# Residual contamination after pressure-cycle purging

## Model and conventions

A gas line of fixed volume $V$ holds a total amount $N$ of gas, in moles, of which $N_i$ is an impurity. The impurity fraction is the mole fraction $c=N_i/N$. Pressures are absolute, and $R$ is the gas constant. The premises are:

1. The gas is ideal and stays at one temperature $T$, so that $pV=NRT$.
2. Mixing is perfect: pressure and composition are uniform, and gas leaving the line has the composition of the gas inside.
3. The walls neither take up nor release gas. There are no reactions, no leaks and no backflow from the pump.
4. The purge gas has a fixed impurity fraction $c_p$.

One **cycle** is an evacuation to the low pressure $p_L$, followed by a refill with purge gas to the high pressure $p_H$, where $0<p_L<p_H$. The pressure ratio is

$$r=\frac{p_L}{p_H},\qquad 0<r<1 .$$

The line starts with fraction $c_0$ at a pressure $p_0\ge p_L$, and $c_n$ is the fraction after the $n$th refill. At each **Predict**, settle on an answer before reading on.

## Problem 1. What does evacuation achieve?

A pump draws a constant volume $S$ per unit time from the line, measured at the line pressure. It lowers the pressure from a starting value $p_s$ to $p_L$. Find the change in $c$, the amount of impurity left, and the time taken.

**Solution.** By premise 2, when the total amount changes by $dN$, the amount of impurity changes by $dN_i=c\,dN$.

> **Predict.** Does the impurity fraction fall as the pressure falls?

Differentiating $c=N_i/N$ gives

$$dc=\frac{dN_i-c\,dN}{N}=0 .$$

The fraction is unchanged, because the pump removes the impurity and the rest of the gas in proportion. The amount of impurity does fall, and at the end it is

$$N_i=c\,\frac{p_LV}{RT}. \tag{1}$$

The starting pressure does not appear in this amount.

For the time, the pump removes the volume $S\,dt$ at molar density $N/V$, so $dN/dt=-SN/V$. At fixed $T$ and $V$ the pressure is proportional to $N$. Hence $p(t)=p_s e^{-t/\tau}$ with $\tau=V/S$, and the evacuation takes

$$t_{\mathrm{ev}}=\tau\ln\frac{p_s}{p_L}. \tag{2}$$

## Problem 2. What does the refill achieve?

The evacuated line holds gas of fraction $c$ at $p_L$. The pump valve is closed, and purge gas is admitted until the pressure is $p_H$. Find the new fraction $c'$.

**Solution.** The line holds $N_L=p_LV/(RT)$ before the refill and $N_H=p_HV/(RT)$ after it. The amount admitted is $N_H-N_L$.

> **Predict.** The old gas is diluted in the ratio $N_L/N_H=r$. Is the answer therefore $c'=rc$?

That expression leaves out the impurity carried in by the purge gas. Adding it to the remainder given by equation (1) yields the balance

$$c'N_H=c\,N_L+c_p\,(N_H-N_L).$$

Division by $N_H$ gives

$$c'=r\,c+(1-r)\,c_p . \tag{3}$$

The weights $r$ and $1-r$ are positive and add up to 1. The new fraction is thus a weighted mean of the old fraction and that of the purge gas, and it lies between them. The guess $c'=rc$ is the special case $c_p=0$.

## Problem 3. What is left after many cycles?

Find $c_n$ in closed form, and identify where the remaining impurity came from.

**Solution.** Evacuation leaves the fraction unchanged, and the refill changes it according to equation (3). One full cycle therefore gives

$$c_{n+1}=r\,c_n+(1-r)\,c_p .$$

This also holds for the first cycle when $p_0$ differs from $p_H$, since equation (1) does not contain the starting pressure.

> **Predict.** Which value of $c_n$ would a cycle leave unchanged? What happens to the difference from that value?

Setting $c_{n+1}=c_n$ gives $c_n=c_p$. Subtracting this fixed value from both sides of the recurrence gives

$$c_{n+1}-c_p=r\,(c_n-c_p).$$

Each cycle multiplies the **excess** $c_n-c_p$ by $r$. After $n$ cycles, under premises 1 to 4,

$$\boxed{\,c_n=c_p+(c_0-c_p)\left(\frac{p_L}{p_H}\right)^{n}\,} \tag{4}$$

A second route shows the origin of the impurity. The original charge contributes $c_0r^n$. Each refill contributes $(1-r)c_p$, which is then multiplied by $r$ in every later cycle. The refills form a geometric series:

$$c_n=c_0r^n+(1-r)\,c_p\sum_{j=0}^{n-1}r^j=c_0r^n+c_p\,(1-r^n).$$

This is equation (4) rearranged. A share $r^n$ of the gas in the line is original gas, and the share $1-r^n$ came from the purge supply. As $n$ grows, $c_n$ approaches $c_p$: from above if $c_0>c_p$, and from below if $c_0<c_p$.

## Problem 4. How many cycles meet a target?

Let $c_0>c_p$. The fraction must be brought down to a target $c_*<c_0$ or lower. Find when this is possible, how many cycles it takes, and which low pressure is needed if the number of cycles is fixed.

**Solution.**

> **Predict.** Can a deeper vacuum make up for a purge gas whose impurity fraction exceeds the target?

It cannot. The excess in equation (4) is positive for every finite $n$ and every $r>0$, so the target must satisfy $c_*>c_p$. For such a target, define the required logarithmic reduction

$$\Lambda=\ln\frac{c_0-c_p}{c_*-c_p}>0 .$$

The condition $c_n\le c_*$ becomes $r^n\le e^{-\Lambda}$, or $n\ln(1/r)\ge\Lambda$. The smallest sufficient number of cycles is

$$n_{\min}=\left\lceil\frac{\Lambda}{\ln(p_H/p_L)}\right\rceil , \tag{5}$$

where the brackets mean rounding up to a whole number. Solving the same inequality for the low pressure at fixed $n$ gives

$$p_L\le p_H\,e^{-\Lambda/n}. \tag{6}$$

The pressures enter equation (5) through their ratio. Halving $p_L$ therefore has the same effect on the cycle count as doubling $p_H$.

## Problem 5. What do the cycles cost?

Take $p_0=p_H$. Find the purge gas used and the total pumping time for $n$ cycles. Compare the gas used with that of a continuous, perfectly mixed flush at constant pressure $p_H$ that reduces the excess by the same factor.

**Solution.** Each refill admits $N_H-N_L$, so the cycles use

$$N_{\mathrm{cyc}}=n\,\frac{(p_H-p_L)V}{RT}=n\,(1-r)\,N_H . \tag{7}$$

> **Predict.** For the same reduction of the excess, do a few deep cycles need less pumping time than many shallow ones?

By equation (2), the total pumping time is $n\tau\ln(1/r)=\tau\ln(1/r^n)$. It depends on the cycles through the overall reduction factor $r^n$. At constant $S$, deep and shallow cycles with the same overall reduction take the same pumping time.

In the flush, the line holds a constant amount $N$. Let $N_f$ be the amount of purge gas passed through so far. An increment $dN_f$ brings in impurity $c_p\,dN_f$ and drives out $c\,dN_f$. Thus $N\,dc=(c_p-c)\,dN_f$, with the solution

$$c-c_p=(c_0-c_p)\,e^{-N_f/N}. \tag{8}$$

> **Predict.** Which method uses less gas?

With $N=N_H$, a reduction by the factor $r^n$ requires $N_f=nN_H\ln(1/r)$. The ratio of the two amounts is

$$\frac{N_{\mathrm{cyc}}}{N_f}=\frac{1-r}{\ln(1/r)}<1 .$$

The inequality follows from $\ln(1/r)=\int_r^1 dx/x>1-r$, since the integrand exceeds 1 inside the interval. Cycling uses less gas. The ratio tends to 1 as $r\to1$, so in the limit of shallow cycles the two methods use the same amount.

## Problem 6. Air in a tungsten hexafluoride delivery line

A delivery line for WF₆ has been opened and is full of air, so $c_0=1$, at $p_0$ = 100 kPa. It has inner diameter $d$ = 4 mm and length $\ell$ = 20 m, and it is held at 300 K. Before WF₆ is admitted, the air fraction must be at most $c_*$ = 1 × 10⁻⁷. The line is cycled with argon between $p_L$ = 2 kPa and $p_H$ = 250 kPa.

Treat the line as a model system obeying premises 1 to 4. Count air as a single impurity species, distinct from the argon supplied. The argon has an assumed air fraction $c_p$ = 1 × 10⁻⁸, and the pump has an assumed constant speed $S$ = 10 cm³/s at the line. The results below belong to this model.

(a) Find the number of cycles and the air fraction left. (b) Find the low pressure that would save one cycle, and the one that would make a single cycle enough. (c) Find the argon used and the pumping time.

**Solution.** (a) The target exceeds $c_p$, so it can be reached. The pressure ratio is $r$ = 0.00800, which gives $\ln(1/r)$ = 4.83. The required reduction is $\Lambda$ = 16.2.

> **Predict.** How many cycles are needed, and how much could further cycles gain?

The quotient $\Lambda/\ln(1/r)$ is 3.36, so equation (5) gives $n$ = 4 cycles. Equation (4) gives the progress:

| Cycles $n$ | Excess $c_n-c_p$ | Air fraction $c_n$ |
|---|---|---|
| 1 | 0.00800 | 0.008000 |
| 2 | 6.40 × 10⁻⁵ | 6.401 × 10⁻⁵ |
| 3 | 5.12 × 10⁻⁷ | 5.220 × 10⁻⁷ |
| 4 | 4.10 × 10⁻⁹ | 1.410 × 10⁻⁸ |
| 5 | 3.28 × 10⁻¹¹ | 1.003 × 10⁻⁸ |

Three cycles miss the target. Four meet it, leaving an air fraction of 1.41 × 10⁻⁸. At that point the excess is already smaller than $c_p$. Further cycles can lower the air fraction by no more than the factor $c_4/c_p$ = 1.41.

(b) By equation (6), three cycles would suffice with $p_L$ at or below 1.12 kPa. A single cycle would need $p_L$ at or below 0.0225 Pa.

The plot below shows the air fraction $c_n$ of equation (4) against the low pressure for one to five cycles, with $c_0=1$, $p_H$ = 250 kPa and $c_p$ = 1 × 10⁻⁸ held fixed. As the vacuum deepens, each curve first falls as $p_L^n$, then crosses the target at the pressure given by equation (6), and finally levels off at $c_p$. At the marked $p_L$ = 2 kPa, the curve for three cycles still lies above the target, while that for four is already close to $c_p$.

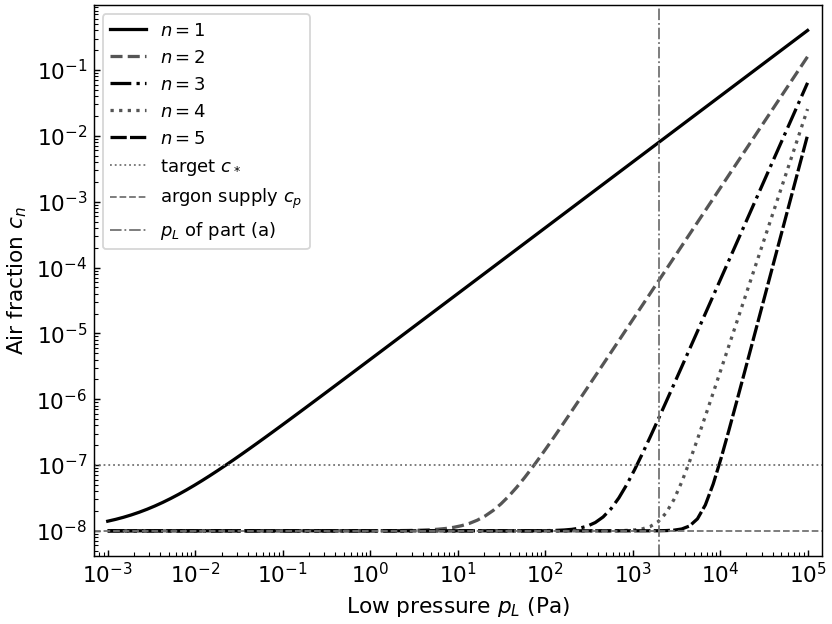

(c) The volume is $V=\pi d^2\ell/4$ = 251 cm³. Every refill starts from $p_L$, so equation (7) applies although $p_0$ differs from $p_H$. It gives 0.100 mol of argon. By equation (8), a continuous flush at the initial pressure would need the larger amount $\Lambda p_0V/(RT)$ = 0.163 mol to reach the target.

The time constant is $\tau=V/S$ = 25.1 s. The first evacuation starts from $p_0$ and the others from $p_H$, so equation (2) gives the total pumping time

$$t_{\mathrm{pump}}=\tau\left[\ln\frac{p_0}{p_L}+(n-1)\ln\frac{p_H}{p_L}\right],$$

which is 462 s.

## Problem 7. Admitting the tungsten hexafluoride

After the four argon cycles, the line is cycled with WF₆ between the same $p_L$ and a delivery pressure $p_W$ = 50 kPa. In the model, WF₆ is assumed to remain a gas obeying premises 1 to 3. Its supply is assumed to be free of argon and to have an air fraction $c_W$ = 5 × 10⁻⁸.

How many WF₆ fills bring the argon fraction to $b_*$ = 1 × 10⁻⁴ or below? What is the air fraction then?

**Solution.** The derivation of equation (4) used a separate balance for one species, so it applies to air and to argon in turn. The purge gas is now WF₆, and the pressure ratio is $s=p_L/p_W$ = 0.0400. Argon starts at $1-c_4$ and has supply fraction zero. Air starts at $c_4$ and has supply fraction $c_W$. After $m$ fills, the argon fraction $b_m$ and the air fraction $a_m$ are

$$b_m=(1-c_4)\,s^m,\qquad a_m=c_W+(c_4-c_W)\,s^m .$$

For argon, the quotient in equation (5) is $\ln[(1-c_4)/b_*]/\ln(1/s)$ = 2.86. The line therefore needs $m$ = 3 fills. By equation (7), with $p_W$ in place of $p_H$, they take 0.0145 mol of WF₆.

> **Predict.** The argon fraction falls with each fill. Does the air fraction fall as well?

It rises, because $c_4<c_W$: the argon cycles left the line with a smaller air fraction than the WF₆ supply has. After the first fill the air fraction is $a_1$ = 4.86 × 10⁻⁸. Every $a_m$ is a weighted mean of $c_4$ and $c_W$, and both are below $c_*$, so the air target is met after every fill. Without the argon cycles, the first fill would have left an air fraction $c_W+(c_0-c_W)s$ = 0.0400, above the target.

After 4 argon cycles and 3 WF₆ fills, the model line holds tungsten hexafluoride with an argon fraction of 6.40 × 10⁻⁵ and an air fraction of 4.9998 × 10⁻⁸.